# Added amine over a solid hydrobromide

**Lecturer:** Solid diethylamine hydrobromide sits in a sealed, rigid vessel at one fixed temperature below its melting point. It dissociates by

$$(\mathrm{C_2H_5})_2\mathrm{NH_2Br(s)} \rightleftharpoons (\mathrm{C_2H_5})_2\mathrm{NH(g)} + \mathrm{HBr(g)}.$$

Our premises are these. The gases are ideal, the solid stays pure at unit activity and some of it remains. The gas volume is constant, and this reaction is the only source or sink of either gas after filling. Equilibrium then reads

$$K = p_\text{amine}\,p_\text{HBr},$$

where $K$ carries the unit of pressure squared. For numbers we use a model salt: over it, in an initially evacuated vessel, the gauge settles at an assumed total pressure $P_0$ of 4 Pa. In a second vessel we put amine at a pressure $b$ of 20 Pa before any salt dissociates, with no HBr. What is the HBr pressure at equilibrium?

## Wrong attempt: the total pressure taken for the HBr pressure

**Student:** Here is my solution.

1. *Wrong:* without added amine, the HBr pressure is the dissociation pressure, so $p_\text{HBr} = P_0$.
2. The salt releases equal amounts of both gases, so $p_\text{amine} = P_0$ as well, and $K = P_0^2$.
3. With added amine, $p_\text{HBr} = x$ and $p_\text{amine} = b + x$, so $x(b+x) = P_0^2$.
4. The positive root is

$$x_\text{wrong} = \sqrt{(b/2)^2+P_0^2}-\frac b2.$$

That gives 0.770 Pa of HBr. *This answer is wrong.*

## The symptom

**Lecturer:** Set $b = 0$ in your formula and predict the gauge reading.

**Student:** The HBr pressure is $P_0$. The amine pressure is also $P_0$, by my second line. The total is $2P_0$, or 8 Pa.

**Lecturer:** And the gauge reading you started from?

**Student:** 4 Pa. But perhaps the quadratic is at fault. It was the last thing I did.

**Lecturer:** The contradiction is there before the quadratic. Lines 1 and 2 already give two partial pressures whose sum is twice the measured total.

**Student:** Then I could drop line 2 and keep line 1.

**Lecturer:** That would leave no pressure for the amine. Yet each formula unit that dissociates releases one amine molecule for each HBr molecule, and our premises give the amine nowhere else to go. Line 1 is the faulty line. It assigns the pressure of two gases to one of them.

**Student:** Suppose the instrument had responded to HBr alone?

**Lecturer:** Then its reading would be a partial pressure, and its square would be $K$. Your algebra suits that instrument. Ours reads the sum.

## The mended derivation

**Student:** Let me redo it. Without added amine the two partial pressures are equal, and each is $\sqrt K$. Hence

$$P_0 = 2\sqrt K, \qquad K = \left(\frac{P_0}{2}\right)^2.$$

For the model salt, $K$ is 4 Pa².

**Lecturer:** Now add the amine.

**Student:** Dissociation raises both pressures by the same $x$. The amine reaches $b+x$ and HBr reaches $x$, so

$$x(b+x)=K, \qquad x^2+bx-K=0.$$

The product of the two roots is $-K$, so one root is negative. The positive one is

$$p_\text{HBr}=x=\sqrt{(b/2)^2+K}-\frac b2.$$

This gives 0.198 Pa, against 2 Pa without added amine.

**Lecturer:** Check both ends of the range.

**Student:** At $b=0$ it gives $\sqrt K$. For large $b$ I see a difference of two nearly equal terms, so I multiply and divide by $\sqrt{(b/2)^2+K}+b/2$:

$$x=\frac{K}{\sqrt{(b/2)^2+K}+b/2}.$$

When $b\gg\sqrt K$, the denominator tends to $b$ and $x$ tends to $K/b$. Why not use $K/b$ from the start?

**Lecturer:** Because $b$ is the amine you added, while the equilibrium contains all the amine, $b+x$. From $x=K/(b+x)$ you see that $K/b$ lies above $x$ by the factor $1+x/b$. Here $K/b$ is 0.200 Pa. If a reservoir held the total amine pressure at $b$, the answer would be $K/b$ itself, but our vessel is sealed.

**Student:** I still object to the word "suppression". Adding gas raises the gauge reading.

**Lecturer:** It does, and HBr falls all the same. The total is

$$P=b+2x=2\sqrt{(b/2)^2+K}.$$

Differentiate both quantities with respect to $b$:

$$\frac{dP}{db}=\frac{b}{P}, \qquad \frac{dx}{db}=-\frac{x}{P}.$$

For $b>0$ the first is positive and the second negative. The total rises while the HBr pressure falls.

**Student:** So the gauge could also expose my mistake in the second vessel?

**Lecturer:** Yes. The mended result predicts a total of 20.40 Pa there, and yours predicts 21.54 Pa.

## The size of the error

**Student:** I confused $2\sqrt K$ with $\sqrt K$. That is a factor of 2, and surely a large excess of amine makes it matter less.

**Lecturer:** Work out the ratio. Your constant was $P_0^2$ in place of $K$, so

$$r=\frac{x_\text{wrong}}{x}
=\frac{\sqrt{(b/2)^2+P_0^2}-b/2}{\sqrt{(b/2)^2+K}-b/2}
=\frac{P_0^2}{K}\,\frac{\sqrt{(b/2)^2+K}+b/2}{\sqrt{(b/2)^2+P_0^2}+b/2}.$$

**Student:** At $b=0$ it is 2. For large $b$ the last fraction tends to 1, so $r$ tends to $P_0^2/K$, which is 4. The error grows?

**Lecturer:** Steadily, because $P_0^2>K$ and hence

$$\frac{d\ln r}{db}=\frac12\left(\frac{1}{\sqrt{(b/2)^2+K}}-\frac{1}{\sqrt{(b/2)^2+P_0^2}}\right)>0.$$

Without added amine, the HBr pressure goes as the square root of the constant. In large excess it is proportional to the constant, and your constant was too large by a factor of 4.

**Student:** For our vessel, then, I claimed 0.770 Pa where the model gives 0.198 Pa. That is too high by a factor of 3.89. At least I overestimated the HBr, so my answer is cautious.

**Lecturer:** Cautious about HBr, but costly in amine. Suppose the HBr pressure must come down to 0.1 Pa. Solve the equilibrium for $b$.

**Student:** From $x(b+x)=K$,

$$b=\frac{K}{x}-x.$$

The model salt needs 39.9 Pa of added amine. With my constant I would have asked for 160 Pa.

**Lecturer:** The surplus is $(P_0^2-K)/x$, which is 120 Pa of amine that the target does not require.

The HBr pressure at equilibrium is plotted here against the added amine pressure $b$, on logarithmic axes, with $P_0$ fixed at 4 Pa. The wrong curve lies above the mended one throughout, and the ratio between them grows with $b$. The mended curve meets the target of 0.1 Pa at 39.9 Pa of added amine, the wrong one only at 160 Pa.

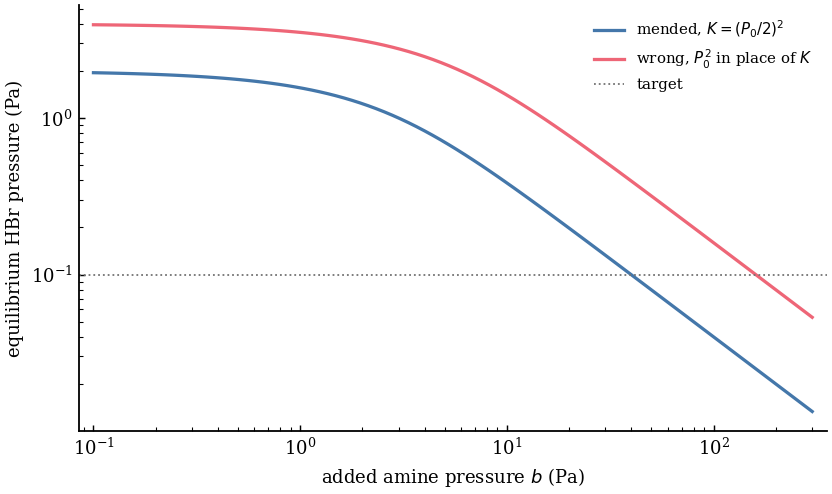

**Student:** So I halve the gauge reading before I square it.

**Lecturer:** For the vessel without added amine, yes, since there the two partial pressures are equal. Once amine has been added, subtract $b$ first: $x=(P-b)/2$.